## Centre-potential natural length of a symmetric double gate

A SiGe p-channel fin of width $t_s$ carries a gate on each sidewall. Let $x$ run from source to drain and $y$ across the fin, with the midplane at $y=0$ and the sidewalls at $y=\pm t_s/2$. Each gate is separated from the body by an insulator of thickness $t_i$. The absolute permittivities of body and insulator are $\varepsilon_s$ and $\varepsilon_i$.

The following premises define the electrostatic problem.

- The potential $\phi(x,y)$ does not vary along the fin height, and it is even in $y$.
- The alloy composition is uniform, so $\varepsilon_s$ is constant. The body holds a uniform fixed charge density $\rho$, and mobile holes are left out.
- The insulator holds no charge, its interfaces carry no sheet charge, and its field points straight across it.
- Both gates have the same effective potential $U$. This is the gate potential corrected for the work-function difference, so that the insulator field vanishes when the surface potential equals $U$. It does not depend on $x$.

In the body, Poisson's equation reads

$$
\frac{\partial^2\phi}{\partial x^2}+\frac{\partial^2\phi}{\partial y^2}=-\frac{\rho}{\varepsilon_s}. \tag{1}
$$

Continuity of the normal displacement at the two sidewalls gives

$$
\left.\frac{\partial\phi}{\partial y}\right|_{y=\pm t_s/2}=\pm h\,(U-\phi_s),\qquad h=\frac{\varepsilon_i}{\varepsilon_s t_i}, \tag{2}
$$

where $\phi_s(x)=\phi(x,\pm t_s/2)$. Write $\phi_c(x)=\phi(x,0)$ for the centre potential. The result to be derived is

$$
\frac{d^2\phi_c}{dx^2}-\frac{\phi_c-U}{\lambda^2}=-\frac{\rho}{\varepsilon_s},\qquad
\boxed{\lambda^2=\frac{\varepsilon_s t_s t_i}{2\varepsilon_i}+\frac{t_s^2}{8}} \tag{3}
$$

### First derivation: a parabola across the fin

Take the potential at each $x$ to be a polynomial of second degree in $y$. Evenness removes the linear term, which leaves

$$
\phi(x,y)=\phi_c(x)+a(x)\,y^2. \tag{4}
$$

The slope at the upper sidewall is $a t_s$, and the surface potential is $\phi_s=\phi_c+a t_s^2/4$. Condition (2) becomes

$$
a t_s=h\left(U-\phi_c-\frac{a t_s^2}{4}\right).
$$

Divide by $h$ and collect the terms in $a$:

$$
a\left(\frac{t_s}{h}+\frac{t_s^2}{4}\right)=U-\phi_c .
$$

Since $1/h=\varepsilon_s t_i/\varepsilon_i$, the bracket is

$$
\frac{\varepsilon_s t_s t_i}{\varepsilon_i}+\frac{t_s^2}{4}=2\lambda^2,
$$

with $\lambda^2$ as in (3). Hence

$$
a(x)=\frac{U-\phi_c(x)}{2\lambda^2}. \tag{5}
$$

The condition at the lower sidewall gives the same equation by symmetry.

Now impose Poisson's equation on the midplane. There $\partial^2\phi/\partial x^2=\phi_c''$ and $\partial^2\phi/\partial y^2=2a$, so

$$
\phi_c''+\frac{U-\phi_c}{\lambda^2}=-\frac{\rho}{\varepsilon_s}.
$$

This is (3).

### Second derivation: a weighted integral of Poisson's equation

This route does not prescribe the profile across the fin. It turns Poisson's equation into an integral relation for the centre potential and then closes that relation.

Let $w(x,y)=\phi(x,y)-U$ and collect everything except the transverse curvature in a source,

$$
s(x,y)=\frac{\partial^2\phi}{\partial x^2}+\frac{\rho}{\varepsilon_s},\qquad
\frac{\partial^2 w}{\partial y^2}=-s. \tag{6}
$$

Introduce the weight

$$
G(y)=\frac{1}{2h}+\frac12\left(\frac{t_s}{2}-|y|\right). \tag{7}
$$

It is the Green function of the transverse problem for a unit source on the midplane. Its slope is $-1/2$ for $y>0$ and $+1/2$ for $y<0$, and its value at either sidewall is $1/(2h)$.

Integrate by parts twice over the upper half of the fin. Because $G$ is linear there, no integral remains:

$$
\int_0^{t_s/2}G\,\frac{\partial^2 w}{\partial y^2}\,dy
=\left[G\,\frac{\partial w}{\partial y}+\frac{w}{2}\right]_0^{t_s/2}.
$$

At the sidewall, (2) gives $\partial w/\partial y=-hw$. The upper limit therefore contributes

$$
\frac{1}{2h}(-hw)+\frac{w}{2}=0.
$$

At the midplane, evenness gives $\partial w/\partial y=0$, so the lower limit contributes $-w(x,0)/2$. The lower half of the fin gives an equal amount. Adding the halves and inserting (6) yields

$$
\phi_c(x)-U=\int_{-t_s/2}^{t_s/2}G(y)\,s(x,y)\,dy. \tag{8}
$$

No approximation beyond the common premises has entered (8). The total weight is

$$
\int_{-t_s/2}^{t_s/2}G\,dy
=\frac{t_s}{2h}+\int_0^{t_s/2}\left(\frac{t_s}{2}-y\right)dy
=\frac{\varepsilon_s t_s t_i}{2\varepsilon_i}+\frac{t_s^2}{8}=\lambda^2. \tag{9}
$$

Define the weighted mean of the longitudinal curvature by

$$
\left\langle\frac{\partial^2\phi}{\partial x^2}\right\rangle
=\frac{1}{\lambda^2}\int_{-t_s/2}^{t_s/2}G\,\frac{\partial^2\phi}{\partial x^2}\,dy .
$$

Equation (8) then reads

$$
\phi_c-U=\lambda^2\left(\left\langle\frac{\partial^2\phi}{\partial x^2}\right\rangle+\frac{\rho}{\varepsilon_s}\right). \tag{10}
$$

The closure sets this mean equal to the curvature on the midplane, $\phi_c''$. Division by $\lambda^2$ gives (3) again.

The two terms of $\lambda^2$ now have separate origins. For a source $s$ uniform in $y$, half of the total source $st_s$ leaves through each sidewall. This produces a potential difference $st_s/(2h)$ across the insulator and $st_s^2/8$ between midplane and sidewall. Their sum is $\lambda^2 s$.

### Decay along the channel

Far from source and drain, $\phi_c''=0$ and (3) gives the long-channel value $\phi_L=U+\rho\lambda^2/\varepsilon_s$. The disturbance $\psi=\phi_c-\phi_L$ obeys $\psi''=\psi/\lambda^2$. For a channel of length $L$ with end values $\psi_S$ at $x=0$ and $\psi_D$ at $x=L$,

$$
\psi(x)=\frac{\psi_S\sinh[(L-x)/\lambda]+\psi_D\sinh(x/\lambda)}{\sinh(L/\lambda)},\qquad
\psi(L/2)=\frac{\psi_S+\psi_D}{2\cosh(L/2\lambda)}. \tag{11}
$$

As $L\to\infty$ at fixed $x$, with fixed end values, the solution tends to $\psi_S e^{-x/\lambda}$, so $\lambda$ is the decay length. The electrostatic energy of a hole of charge $+e$ changes by $e\psi$. A negative disturbance therefore lowers the hole barrier on the midplane.

For numbers, take a model fin of width 6 nm with an assumed relative permittivity of 13. The insulator has an assumed thickness of 1 nm and an assumed relative permittivity of 4. The two terms of $\lambda^2$ are 9.75 nm² from the insulator and 4.50 nm² from the body, so

$$
\lambda=3.77\ \text{nm}.
$$

For an assumed channel length of 20 nm and equal end values, the fraction of the end disturbance left at mid-channel is 0.141.

### What each route assumes

Both routes use the premises listed at the start. They differ in the further premise that reduces two dimensions to one.

**The parabola** fixes the profile (4) at every $x$ and imposes Poisson's equation on the midplane. Away from it, (4) and (5) leave the residual

$$
\frac{\partial^2\phi}{\partial x^2}+\frac{\partial^2\phi}{\partial y^2}+\frac{\rho}{\varepsilon_s}
=a''y^2=-\frac{y^2}{2\lambda^2}\,\phi_c''.
$$

At the sidewalls its magnitude, relative to $|\phi_c''|$, is $t_s^2/(8\lambda^2)$, which is 0.316 for the model fin.

The choice of the midplane matters. From (2) and (4), the same parabola has $2a=2h(U-\phi_s)/t_s$. Imposing Poisson's equation at the sidewalls would thus give an equation for $\phi_s$ with the squared length $t_s/(2h)=\varepsilon_s t_s t_i/(2\varepsilon_i)$. The term $t_s^2/8$ would be absent, and the length for the model fin would be 3.12 nm. The boxed result therefore belongs to the parabola together with Poisson's equation at the centre.

**The weighted integral** retains Poisson's equation throughout the body and leaves the profile free. Its closure requires

$$
\left\langle\frac{\partial^2\phi}{\partial x^2}\right\rangle=\phi_c''.
$$

A longitudinal curvature that is uniform across the fin is sufficient for this. In that case (6) makes the transverse curvature uniform too, and the profile at each $x$ is a parabola.

The closure can be tested on a separated solution of the same boundary-value problem. The disturbance $\cos(ky)\,e^{-kx}$ satisfies Laplace's equation, and the sidewall condition for a disturbance at fixed $U$ requires

$$
u\tan u=\frac{ht_s}{2}=\frac{\varepsilon_i t_s}{2\varepsilon_s t_i},\qquad u=\frac{kt_s}{2}. \tag{12}
$$

On $0<u<\pi/2$ the left side rises from zero without bound, so there is one root in this interval. It belongs to the even mode with the slowest decay. Equation (8), applied to this mode with its charge term absent, gives

$$
1=k^2\int_{-t_s/2}^{t_s/2}G(y)\cos(ky)\,dy<k^2\lambda^2 .
$$

The inequality follows because $G$ is positive and $\cos(ky)<1$ away from the midplane. Thus $\lambda>1/k$: the natural length in (3) exceeds the decay length of this mode. For the model fin, $1/k$ is 3.59 nm. The ratio of the weighted mean curvature to the midplane curvature is $1/(k\lambda)^2$, or 0.905, where the closure sets it to 1.

The decay length along the channel is plotted against the fin width $t_s$ for the natural length $\lambda$ of (3), the slowest even mode of (12) and the parabola with Poisson's equation imposed at the sidewalls. The insulator thickness is held at 1 nm and the relative permittivities at 13 for the body and 4 for the insulator. The three lengths nearly coincide in a narrow fin; as the fin widens, $\lambda$ rises gradually above $1/k$, while the sidewall version falls much further below it.

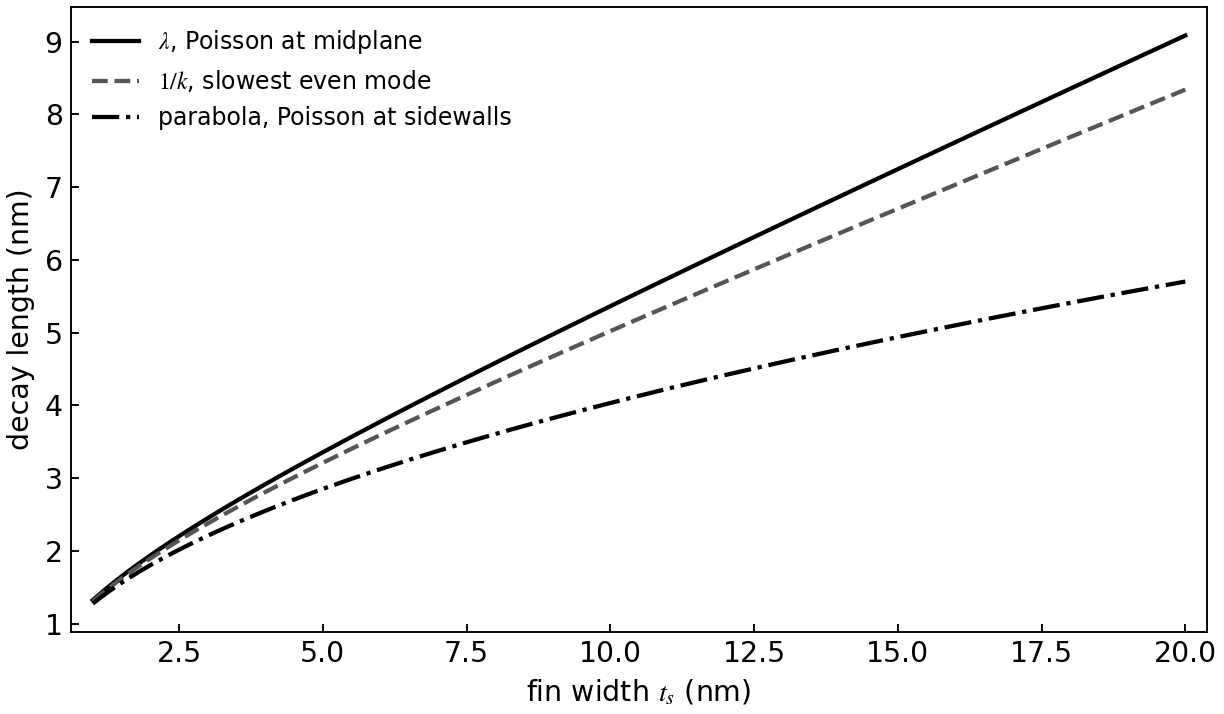

